# Nagai tilt from two columns on a staircase

On a surface miscut by an angle $\alpha$ from (001), a coherent film whose atomic columns stay parallel to the substrate's [001] axis has its (001) planes tilted from those of the substrate by an angle $\delta$, with

$$\tan\delta=\tan\alpha\,\frac{a_\perp-a_s}{a_s}.$$

Here $a_s$ is the cubic lattice parameter of the substrate, and $a_\perp$ is the repeat distance of the film along the substrate's [001]. A positive $\delta$ means that the normal of the film planes is turned away from the surface normal.

This guide builds the tilt from one terrace, one step and two film columns. At each stop, write down your prediction before you read on.

## 1. The staircase

Let $z$ point along the substrate's [001]. Let $x$ point horizontally downhill, and let the step edges run straight along $y$. Each step goes down by one atomic layer of the diamond lattice:

$$h_s=\frac{a_s}{4},\qquad L=\frac{h_s}{\tan\alpha}.$$

The second relation fixes the terrace width $L$, because the average surface falls by $h_s$ over each length $L$.

The film layers have the vertical spacing $h_f=a_\perp/4$. Divide each terrace into two strips of width $L/2$, and let each strip carry one film column. Column A stands on the uphill half and column B on the downhill half. The next terrace downhill carries A′ and B′. The height of a layer in a column means its average height over the strip.

Put the surface layer of the first terrace at $z=0$. Before any relaxation, film layer number $m$ lies at $mh_f$ in both A and B. The surface layer of the next terrace lies at $-h_s$.

**Stop 1. Follow film layer $m$ from column B across the step to A′. Which layer of A′ continues it: number $m-1$, $m$ or $m+1$?**

It is number $m+1$. The first film layer on the lower terrace continues the surface layer of the upper terrace, which belongs to the substrate. The second film layer on the lower terrace therefore continues the first one on the upper terrace, and so on upward. Coherence enters here: no lattice plane ends at the step.

## 2. The rise that cannot relax away

**Stop 2. Suppose that the film layers are thicker than the substrate layers. Does a film plane go up or down as you follow it downhill from A to A′?**

Its height in A is $mh_f$. Its height in A′ is

$$-h_s+(m+1)h_f=mh_f+(h_f-h_s).$$

The plane goes up by

$$d=h_f-h_s=\frac{a_\perp-a_s}{4}.$$

The descent of the step removes one substrate spacing, and the extra film layer adds one film spacing. The difference remains.

Now let the columns slide vertically as rigid units, A by $w_A$ and B by $w_B$. Let every terrace relax in the same way, so that A′ also slides by $w_A$. Both ends of the path from A to A′ then shift equally, and the rise is still $d$. The mean slope of the film plane is

$$\tan\delta=\frac dL=\frac{h_f-h_s}{h_s}\tan\alpha=\frac{a_\perp-a_s}{a_s}\tan\alpha.$$

This is the stated tilt. No spring constant has entered, and no small-angle approximation has been made.

**Stop 3. The surface normal leans downhill from [001]. Which way does the normal of the film planes lean when $a_\perp>a_s$?**

The film planes rise in the downhill direction, so their normal leans uphill. In $(x,z)$ components, the unit normals of the surface and of the film planes are

$$\mathbf n=(\sin\alpha,\cos\alpha),\qquad \mathbf m=(-\sin\delta,\cos\delta).$$

Their scalar product is $\cos(\alpha+\delta)$. The film planes therefore make the angle $\alpha+\delta$ with the average surface, while the substrate planes make the angle $\alpha$.

## 3. Does the plane become straight?

The mean slope says nothing yet about the shape of a plane between A and A′. Before relaxation the plane is level on the terrace and takes the whole rise $d$ at the step. A small energy model shows how the rise is shared.

Let each column have $M\ge2$ film layers. A foot spring of constant $K$ ties each column to the substrate. A lateral spring of constant $k$ resists a height difference between neighbouring points of the same film plane. The lateral contact between the first film layer and the substrate at the step is left out of the model.

**Stop 4. There are $M$ lateral springs between A and B. How many are there between B and A′?**

There are $M-1$, because layer $m$ of B meets layer $m+1$ of A′, and A′ ends at layer $M$. The energy of one terrace period is

$$E=\frac K2(w_A^2+w_B^2)+\frac k2\left[M(w_B-w_A)^2+(M-1)(d+w_A-w_B)^2\right].$$

Set both derivatives to zero and add the two equations. The lateral forces cancel, which leaves $K(w_A+w_B)=0$. Thus $w_B=-w_A=s/2$, where $s=w_B-w_A$ is the rise between A and B. The energy becomes

$$E=\frac{K s^2}{4}+\frac k2\left[Ms^2+(M-1)(d-s)^2\right].$$

Its derivative vanishes when

$$\frac{K s}{2}+kMs-k(M-1)(d-s)=0,$$

so that

$$s=\frac{(M-1)\,d}{2M-1+K/(2k)}.$$

The second derivative, $K/2+k(2M-1)$, is positive, so this is the minimum.

**Stop 5. What happens to $s$ when the film becomes thick at fixed $K$ and $k$?**

The rise on the terrace tends to $d/2$, and the remaining rise $d-s$ at the step tends to $d/2$ too. Both parts span a horizontal distance $L/2$. In this limit the plane through A, B and A′ is straight and has the slope $d/L$ everywhere.

The distance from the limit follows by subtraction:

$$\frac d2-s=\frac{d\,[1+K/(2k)]}{2\,[2M-1+K/(2k)]}.$$

For $d>0$ this is positive at every finite $M$. The plane then has a gentler part on the terrace and a steeper part across the step. The two slopes still average to $d/L$.

## 4. Numbers for a silicon–germanium type of film

Take a model of an alloy film with three quarters silicon and one quarter germanium on Si(001), miscut by 4 degrees. The lattice and elastic parameters below are assumed, so the results belong to the model.

The assumed substrate parameter is $a_s=$ 0.54 nm. The assumed misfit is

$$f=\frac{a_f-a_s}{a_s},$$

with $f=$ 0.01, where $a_f$ is the lattice parameter of the unstrained film. The assumed ratio of elastic constants of the film is $\rho=C_{12}/C_{11}=$ 0.4.

The repeat distance $a_\perp$ is taken from linear elasticity for a coherent film on a flat (001) terrace with a free top surface. Both in-plane strains are

$$\epsilon_\parallel=\frac{a_s-a_f}{a_f}.$$

With the vertical strain $\epsilon_\perp$, the elastic energy density of the cubic film is

$$u=\frac{C_{11}}2(2\epsilon_\parallel^2+\epsilon_\perp^2)+C_{12}(\epsilon_\parallel^2+2\epsilon_\parallel\epsilon_\perp).$$

**Stop 6. The film is squeezed in the plane. Find the vertical strain that minimises $u$, and then find $a_\perp$.**

The condition $C_{11}\epsilon_\perp+2C_{12}\epsilon_\parallel=0$ gives $\epsilon_\perp=-2\rho\,\epsilon_\parallel$. Hence

$$a_\perp=a_f(1-2\rho\,\epsilon_\parallel)=a_f+2\rho(a_f-a_s),$$

and

$$\frac{a_\perp-a_s}{a_s}=f(1+2\rho).$$

The first term in the bracket comes from the larger unstrained lattice. The second comes from the vertical expansion under in-plane compression. Using the misfit alone would leave out the second term.

The chain of values is:

| Quantity | Value |
|---|---|
| Film repeat distance $a_\perp$ | 0.5497 nm |
| Relative difference $(a_\perp-a_s)/a_s$ | 0.0180 |
| Step height $h_s$ | 0.135 nm |
| Terrace width $L$ | 1.93 nm |
| Rise per terrace $d$ | 0.00243 nm |
| Tilt $\delta$ | 0.0721 degrees |
| Angle between film planes and surface | 4.072 degrees |

For the shape of the planes, assume a spring ratio $K/k=$ 2. The local tilts are the arctangents of $2s/L$ on the terrace and $2(d-s)/L$ across the step.

| Layers $M$ | Share of rise on terrace, $s/d$ | Local tilt on terrace (degrees) | Local tilt across step (degrees) |
|---|---|---|---|
| 2 | 0.250 | 0.0361 | 0.108 |
| 10 | 0.450 | 0.0649 | 0.0793 |
| 100 | 0.495 | 0.0714 | 0.0728 |

The two local tilts approach each other as $M$ grows. The tilt $\delta$ from A to A′ is the same in all three rows.

How quickly do the film planes straighten as layers are added? The two local tilts are plotted against $M$, as continuous lines through the whole-number values, for a miscut of 4 degrees, $f=$ 0.01, $\rho=$ 0.4 and $K/k=$ 2. They close in on $\delta$ from above and below, and most of the initial gap between them is gone by $M=$ 10.

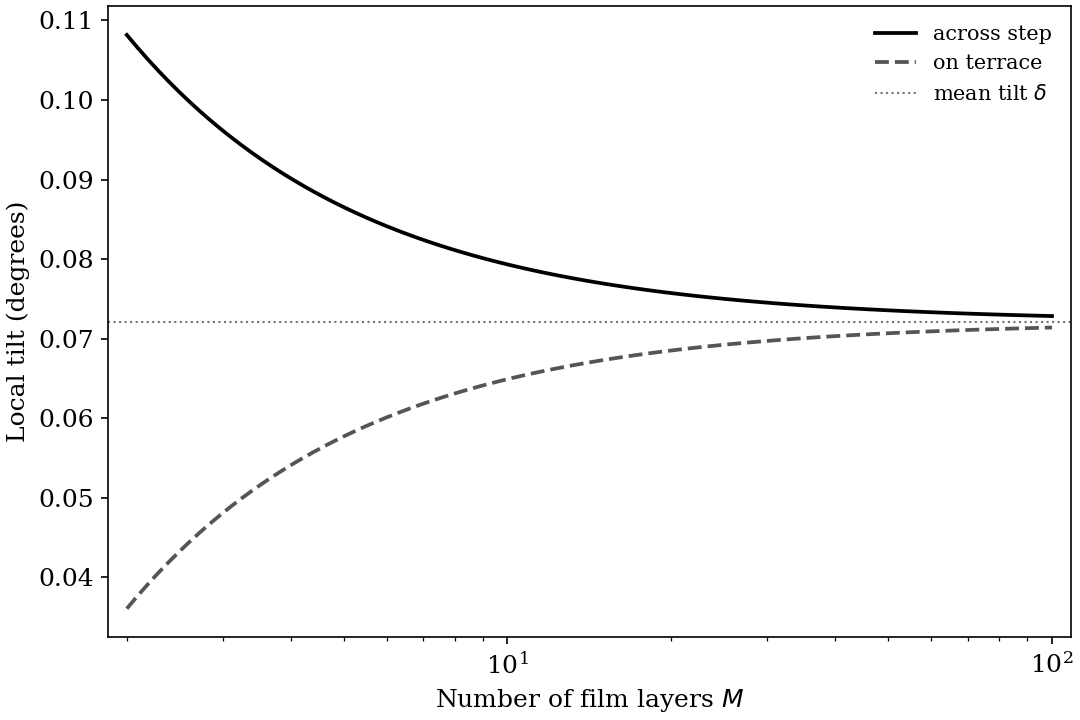

## 5. Comparison with the general statement

The same result follows for a uniform film without columns, strips or springs. Write $t=\tan\alpha$ and $r=a_\perp/a_s$. Let the linear map $\mathbf F$ carry each substrate lattice vector to the corresponding film lattice vector.

Coherence on the average interface leaves the vectors in that interface unchanged:

$$\mathbf F(\hat{\mathbf x}-t\hat{\mathbf z})=\hat{\mathbf x}-t\hat{\mathbf z},\qquad \mathbf F\hat{\mathbf y}=\hat{\mathbf y}.$$

The vertical columns give $\mathbf F\hat{\mathbf z}=r\hat{\mathbf z}$.

**Stop 7. The vector $\hat{\mathbf x}$ lies in a substrate (001) plane. Where does $\mathbf F$ send it?**

Write $\hat{\mathbf x}=(\hat{\mathbf x}-t\hat{\mathbf z})+t\hat{\mathbf z}$ and use linearity:

$$\mathbf F\hat{\mathbf x}=\hat{\mathbf x}-t\hat{\mathbf z}+tr\hat{\mathbf z}=\hat{\mathbf x}+(r-1)t\,\hat{\mathbf z}.$$

The film (001) plane contains $\mathbf F\hat{\mathbf x}$ and $\hat{\mathbf y}$, so its slope is $(r-1)t$. This is the general statement.

The comparison with the small model is direct. Multiply $\hat{\mathbf x}$ by the terrace width $L$. Since $tL=h_s$, its image is

$$L\hat{\mathbf x}+(r-1)h_s\hat{\mathbf z}=L\hat{\mathbf x}+d\,\hat{\mathbf z}.$$

This is the vector from A to A′. The two-column model and the uniform film therefore have the same tilt for every $\alpha$ between zero and a right angle and every positive $r$.

The map also gives the distance between film planes. A vertical line crosses one repeat in the distance $a_\perp$, and the plane normal makes the angle $\delta$ with that line. The repeat distance along the normal is therefore $a_\perp\cos\delta$.

**Stop 8. Suppose that the film columns lean, so that $\mathbf F\hat{\mathbf z}=r\hat{\mathbf z}+c\hat{\mathbf x}$. Does the tilt formula survive?**

The same decomposition now gives

$$\mathbf F\hat{\mathbf x}=(1+ct)\hat{\mathbf x}+(r-1)t\,\hat{\mathbf z},$$

and for $1+ct>0$ the slope is

$$\tan\delta=\frac{(r-1)t}{1+ct}.$$

For $r\ne1$ and $t>0$, this equals the earlier result when $c=0$ and differs from it otherwise. The vertical columns are thus a premise of the formula, in addition to coherence.

## 6. Check yourself

**Problem 1.** Reverse the sign of the misfit and keep its size, the elastic ratio and the miscut. What angle do the film planes make with the surface?

*Answer.* The relative difference $f(1+2\rho)$ changes sign, and so does $\delta$. The film normal turns towards the surface normal. The angle between the film planes and the surface is 3.928 degrees.

**Problem 2.** Replace every step by one of two atomic layers at the same miscut. What happens to the tilt?

*Answer.* The step height, the terrace width and the rise $d$ all double. Their ratio $d/L$ is unchanged, so the tilt is unchanged.

**Problem 3.** Let the gap between the substrate and the first film layer differ from $h_f$ by the same amount $g$ on every terrace. What happens to the tilt?

*Answer.* Every film height increases by $g$, in A as well as in A′. The difference of heights and the tilt do not change.

**Problem 4.** An X-ray beam lies in the plane that contains [001] and the surface normal. For a symmetric (004) reflection, let $\omega$ be the angle of incidence measured from the average surface, and neglect refraction. In one azimuth, the Bragg angle $\theta$ and the angle $\tau$ between the planes and the surface add: $\omega=\theta+\tau$. A half turn about the surface normal gives $\omega=\theta-\tau$.

Suppose that the film peak minus the substrate peak is −0.53 degrees in the first azimuth and −0.67 degrees in the second, at the same miscut of 4 degrees. Find the tilt and the relative difference $(a_\perp-a_s)/a_s$.

*Answer.* The substrate has $\tau=\alpha$ and the film has $\tau=\alpha+\delta$. The two peak separations are

$$\Delta\omega_1=(\theta_f-\theta_s)+\delta,\qquad \Delta\omega_2=(\theta_f-\theta_s)-\delta.$$

Half their difference is the tilt:

$$\delta=\frac{\Delta\omega_1-\Delta\omega_2}{2}.$$

The readings give $\delta=$ 0.0700 degrees. Dividing $\tan\delta$ by $\tan\alpha$ gives the relative difference 0.0175. With the elastic ratio assumed above, the corresponding misfit is 0.00971.